\section*{Why vacancies and electrons diffuse together}

When a neutral oxygen atom leaves an oxide, it leaves behind a vacancy and two electrons. If both electrons are mobile, an uneven oxygen content is an uneven distribution of two oppositely charged species. Whichever species spreads faster separates charge, and the resulting electric field slows that species and speeds up the other. We derive the single coefficient with which the composition then relaxes, the \emph{ambipolar diffusivity}, find the length scale above which it applies, and evaluate it for a model film of substoichiometric Ta$_2$O$_5$.

\section*{Premises and conventions}

Let $q>0$ be the elementary charge, $T$ the temperature and $V_T=k_BT/q$ the thermal voltage. The electrostatic potential is $\phi$ and the field is $E=-\partial\phi/\partial x$. Fluxes $J$ count particles per unit area and time and are positive along $+x$.

\begin{enumerate}
\item The oxide is a rigid film occupying $0\le x\le L$, with uniform temperature and uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Nothing varies along the film plane.
\item The mobile species are oxygen vacancies, of charge $+2q$ and density $c$, and electrons, of charge $-q$ and density $n$. There are no holes and no traps. Vacancies keep their charge, and neither species is created or destroyed in the film.
\item Dopants, if present, are immobile, fully ionised and uniform. Their net charge density is $qN$, with $N>0$ for donors and $N<0$ for acceptors.
\item Both species are dilute, so the electrons are nondegenerate. Each responds linearly to the gradient of its own electrochemical potential, with a constant diffusivity: $D_v$ for a vacancy and $D_e$ for an electron.
\item Neither species crosses the faces of the film, and the field vanishes there.
\item The film is locally neutral:
\begin{equation}
n=2c+N. \label{eq:neutral}
\end{equation}
\end{enumerate}

Premise 6 takes the place of Poisson's equation. It does not set the field to zero; it says that the space charge needed to create the field is small compared with the charge carried by the mobile species. In Step 6 we drop this premise and recover its result as a limit.

\section*{Step 1: The two fluxes}

For dilute species the electrochemical potentials are
\begin{equation}
\tilde\mu_v=k_BT\ln\frac{c}{c_{\mathrm{ref}}}+2q\phi,\qquad
\tilde\mu_e=k_BT\ln\frac{n}{n_{\mathrm{ref}}}-q\phi, \label{eq:mu}
\end{equation}
where the constant reference densities absorb the standard energies. By the Einstein relation, which holds for dilute species, a particle of diffusivity $D_i$ acquires a mean velocity $D_i/k_BT$ per unit force. The force is $-\partial\tilde\mu_i/\partial x$. Multiplying the velocity by the density gives the drift--diffusion fluxes
\begin{equation}
J_v=-D_v\frac{\partial c}{\partial x}+2cD_v\frac{E}{V_T}, \label{eq:Jv}
\end{equation}
\begin{equation}
J_e=-D_e\frac{\partial n}{\partial x}-nD_e\frac{E}{V_T}. \label{eq:Je}
\end{equation}
Since both species are conserved,
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{\partial J_v}{\partial x},\qquad
\frac{\partial n}{\partial t}=-\frac{\partial J_e}{\partial x}. \label{eq:cont}
\end{equation}

\section*{Step 2: Neutrality locks the fluxes together}

The electric current density is $j=q(2J_v-J_e)$. Equation~\eqref{eq:cont} gives $\partial j/\partial x=-q\,\partial(2c-n)/\partial t$. By Eq.~\eqref{eq:neutral}, $2c-n$ equals the constant $-N$, so $j$ does not depend on $x$. It is zero at the faces by premise 5, and hence zero throughout. Together with the gradient of Eq.~\eqref{eq:neutral}, this gives two constraints:
\begin{equation}
J_e=2J_v,\qquad \frac{\partial n}{\partial x}=2\frac{\partial c}{\partial x}. \label{eq:lock}
\end{equation}
On average, each vacancy travels with two electrons.

\section*{Step 3: The internal field}

Insert Eqs.~\eqref{eq:Jv} and \eqref{eq:Je} into $J_e=2J_v$ and eliminate the gradient of $n$:
\begin{equation}
-2D_e\frac{\partial c}{\partial x}-nD_e\frac{E}{V_T}
=-2D_v\frac{\partial c}{\partial x}+4cD_v\frac{E}{V_T}.
\end{equation}
Collecting the field terms gives
\begin{equation}
\frac{E}{V_T}=-\frac{2(D_e-D_v)}{nD_e+4cD_v}\,\frac{\partial c}{\partial x}. \label{eq:field}
\end{equation}
For $D_e>D_v$ the field points down the vacancy gradient. It pushes the positive vacancies in the direction in which they already diffuse and holds the electrons back. For $D_e=D_v$ the two species keep pace unaided, and the field vanishes.

\section*{Step 4: The ambipolar diffusivity}

Substituting Eq.~\eqref{eq:field} into Eq.~\eqref{eq:Jv} gives
\begin{equation}
J_v=-D_v\left[1+\frac{4c(D_e-D_v)}{nD_e+4cD_v}\right]\frac{\partial c}{\partial x}.
\end{equation}
Over the common denominator, the numerator of the bracket is $nD_e+4cD_v+4cD_e-4cD_v=(n+4c)D_e$. The flux therefore has the form of Fick's law, $J_v=-D\,\partial c/\partial x$, with
\begin{equation}
\boxed{D=\frac{(n+4c)\,D_eD_v}{nD_e+4cD_v}} \label{eq:D}
\end{equation}
and the composition obeys
\begin{equation}
\frac{\partial c}{\partial t}=\frac{\partial}{\partial x}\left(D\,\frac{\partial c}{\partial x}\right). \label{eq:diff}
\end{equation}
Here $D$ stays inside the derivative because, with $n=2c+N$, it can depend on $c$.

To interpret the result, read the partial conductivities from the field terms of Eqs.~\eqref{eq:Jv} and \eqref{eq:Je}:
\begin{equation}
\sigma_v=\frac{4qcD_v}{V_T},\qquad \sigma_e=\frac{qnD_e}{V_T}.
\end{equation}
The factor 4 is the square of the vacancy's charge number: one factor 2 comes from the force and one from the charge carried. With $\sigma=\sigma_v+\sigma_e$ and the transference numbers $t_v=\sigma_v/\sigma$ and $t_e=\sigma_e/\sigma$, Eq.~\eqref{eq:D} becomes
\begin{equation}
D=t_eD_v+t_vD_e=t_eD_v\left(1+\frac{4c}{n}\right). \label{eq:forms}
\end{equation}
Since $t_e+t_v=1$, the first form shows that $D$ lies between $D_v$ and $D_e$, each diffusivity being weighted by the \emph{other} species' share of the conductivity.

The second form identifies the driving force. In the sum $\mu=\tilde\mu_v+2\tilde\mu_e$, the chemical potential of a vacancy together with its two electrons, $\phi$ cancels. Equations~\eqref{eq:mu} and \eqref{eq:neutral} then give
\begin{equation}
\frac{c}{k_BT}\frac{d\mu}{dc}=1+\frac{4c}{n}.
\end{equation}
In this thermodynamic factor, the 1 comes from the entropy of the vacancies and the $4c/n$ from that of the electrons.

\section*{Step 5: The undoped oxide and fast electrons}

Without dopants, $N=0$ and $n=2c$. The density cancels from Eq.~\eqref{eq:D}:
\begin{equation}
D=\frac{3D_eD_v}{D_e+2D_v}\;\longrightarrow\;3D_v\qquad\text{for } D_e\gg D_v. \label{eq:three}
\end{equation}
The factor 3 can be traced in the flux. In this limit Eq.~\eqref{eq:field} reduces to $E=-(V_T/c)\,\partial c/\partial x$, and the drift term of Eq.~\eqref{eq:Jv} becomes $-2D_v\,\partial c/\partial x$. One third of the vacancy flux is diffusion, and two thirds is drift in the field set up by the electrons.

For any ratio of the diffusivities, integrating Eq.~\eqref{eq:field} with $n=2c$ gives the potential difference across the undoped film:
\begin{equation}
\phi(0)-\phi(L)=V_T\,\frac{D_e-D_v}{D_e+2D_v}\,\ln\frac{c(0)}{c(L)}. \label{eq:phi}
\end{equation}
For $D_e>D_v$ the vacancy-rich side is positive.

Doping changes the factor. When electrons dominate the conductivity, $nD_e\gg4cD_v$, Eq.~\eqref{eq:forms} gives $D=D_v(1+4c/n)$. Donors make $n>2c$ and lower the factor from 3 towards 1. Acceptors make $n<2c$ and raise it above 3.

\section*{Step 6: When local neutrality holds}

Replace premise 6 by Poisson's equation,
\begin{equation}
\varepsilon\frac{\partial E}{\partial x}=q(2c-n+N).
\end{equation}
Perturb a uniform neutral state $(c_0,n_0)$ by small amplitudes $u(t)$ and $w(t)$:
\begin{equation}
c=c_0+\tfrac12u\cos kx,\qquad n=n_0+w\cos kx.
\end{equation}
Poisson's equation gives $E=q(u-w)\sin(kx)/(\varepsilon k)$. The field and both fluxes vanish at the faces if $k$ is a positive integer multiple of $\pi/L$, as premise 5 requires. Define the screening wave numbers and the Debye length $\lambda$ by
\begin{equation}
\kappa_v^2=\frac{4qc_0}{\varepsilon V_T},\qquad
\kappa_e^2=\frac{qn_0}{\varepsilon V_T},\qquad
\lambda^{-2}=\kappa_v^2+\kappa_e^2.
\end{equation}
To first order in $u$ and $w$, Eqs.~\eqref{eq:Jv}--\eqref{eq:cont} become
\begin{equation}
\frac{du}{dt}=-D_vk^2u-D_v\kappa_v^2(u-w), \label{eq:u}
\end{equation}
\begin{equation}
\frac{dw}{dt}=-D_ek^2w+D_e\kappa_e^2(u-w). \label{eq:w}
\end{equation}
Solutions proportional to $e^{-\Gamma t}$ exist when the determinant of this system vanishes, that is, when $\Gamma^2-S\Gamma+P=0$, with
\begin{equation}
S=(D_v+D_e)k^2+D_v\kappa_v^2+D_e\kappa_e^2,\qquad
P=D_vD_ek^2\left(k^2+\lambda^{-2}\right).
\end{equation}
The product of the two roots is $P$, so they can be written as
\begin{equation}
\Gamma_+=\frac{S+\sqrt{S^2-4P}}{2},\qquad
\Gamma_-=\frac{2P}{S+\sqrt{S^2-4P}}. \label{eq:rates}
\end{equation}
As $k\to0$, $P$ vanishes as $k^2$ while $S$ stays finite. Therefore
\begin{equation}
\Gamma_+\to D_v\kappa_v^2+D_e\kappa_e^2=\frac{\sigma}{\varepsilon},\qquad
\frac{\Gamma_-}{k^2}\to\frac{D_vD_e(\kappa_v^2+\kappa_e^2)}{D_v\kappa_v^2+D_e\kappa_e^2}=D.
\end{equation}
The fast mode removes space charge in the dielectric relaxation time $\varepsilon/\sigma$. The slow mode is diffusion with the coefficient of Eq.~\eqref{eq:D}. Its relative charge imbalance follows from Eq.~\eqref{eq:w}:
\begin{equation}
\frac{u-w}{w}=\frac{k^2-\Gamma_-/D_e}{\kappa_e^2}. \label{eq:imbalance}
\end{equation}
This vanishes as $k^2$, so long-wavelength profiles are locally neutral once the fast mode has decayed.

For the undoped oxide, $\kappa_e^2=1/(3\lambda^2)$. In the fast-electron limit $P/S^2\to0$, so $\Gamma_-\to P/S$, which gives
\begin{equation}
\Gamma_-\to3D_vk^2\,\frac{1+k^2\lambda^2}{1+3k^2\lambda^2}. \label{eq:cross}
\end{equation}
The result $D=3D_v$ thus holds under premises 1--5 for an undoped oxide with $D_e\gg D_v$, for $k\lambda\ll1$ and at times long compared with $\varepsilon/\sigma$. For $k\lambda\gg1$, Eq.~\eqref{eq:cross} tends to $D_vk^2$: features much finer than the Debye length relax without the factor 3.

The enhancement over plain vacancy diffusion fades around $k\lambda\approx1$, as the plot of $\Gamma_-/(D_vk^2)$ for the undoped oxide shows. The top curve is the fast-electron limit, Eq.~\eqref{eq:cross}; the other two follow from Eq.~\eqref{eq:rates} with $D_e/D_v=10$ and $4$, and start from the lower plateaus given by Eq.~\eqref{eq:three}, but all three tend to 1. The vertical line at $k\lambda=0.108$ marks the model film considered below, which lies close to the locally neutral limit.

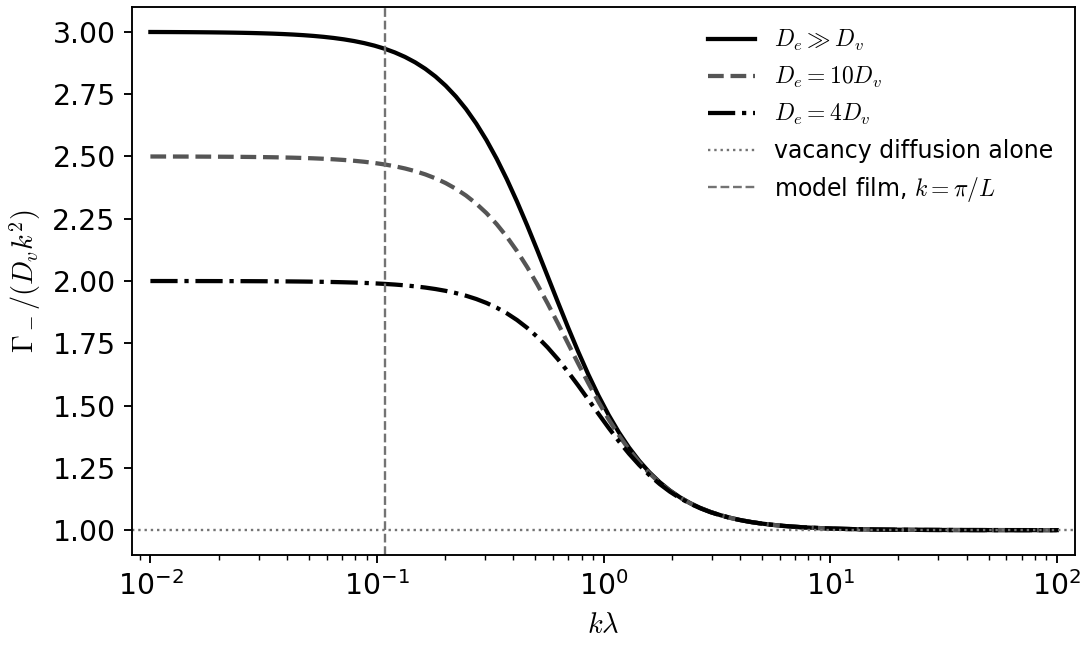

\section*{Numerical illustration: a model Ta$_2$O$_{5-\delta}$ film}

Take an undoped film of thickness $L=100$~nm at $T=600$~K. The following round values are assumed parameters, so the results belong to the model and are not measured properties of tantalum oxide:
\begin{itemize}
\item mean vacancy density $c_0=10^{18}\ \mathrm{cm^{-3}}$;
\item vacancy diffusivity $D_v=10^{-14}\ \mathrm{cm^2/s}$;
\item electron diffusivity $D_e=10^{-3}\ \mathrm{cm^2/s}$;
\item relative permittivity $\varepsilon_r=25$.
\end{itemize}
Neutrality gives $n_0=2.0 \times 10^{18}\ \mathrm{cm^{-3}}$. The vacancies carry a fraction $t_v=2.0 \times 10^{-11}$ of the conductivity, and Eq.~\eqref{eq:D} gives
\begin{equation}
D=3.00 \times 10^{-14}\ \mathrm{cm^2/s},
\end{equation}
which equals $3D_v$ to the figures shown.

Suppose the film starts with an excess of vacancies near $x=0$, in a cosine profile of relative amplitude $a=0.1$. Since $D$ is constant in the undoped oxide, the solution of Eq.~\eqref{eq:diff} with no flux through the faces is
\begin{equation}
c(x,t)=c_0\left[1+a\,e^{-t/\tau}\cos\frac{\pi x}{L}\right],\qquad
\tau=\frac{L^2}{\pi^2D}=338\ \mathrm{s}.
\end{equation}
Vacancy diffusion without the internal field would give $L^2/(\pi^2D_v)=1010$~s. The potential difference behind this acceleration follows from Eq.~\eqref{eq:phi}: with $V_T=51.7$~mV and $c(0)/c(L)=(1+a)/(1-a)$, it starts at $10.4$~mV.

Finally we check neutrality. The dielectric relaxation time is $\varepsilon/\sigma=0.357$~ns, far shorter than $\tau$. The Debye length is $\lambda=3.45$~nm, so $k\lambda=0.108$ for $k=\pi/L$, and the imbalance of Eq.~\eqref{eq:imbalance} is $3.5$\,\%. The linearised treatment with Poisson's equation, Eq.~\eqref{eq:rates}, gives $1/\Gamma_-=346$~s, which is $2.3$\,\% longer than $\tau$. In this model film, the cosine profile with $k=\pi/L$ is therefore retained for about one third of the time that the vacancy diffusivity alone would predict.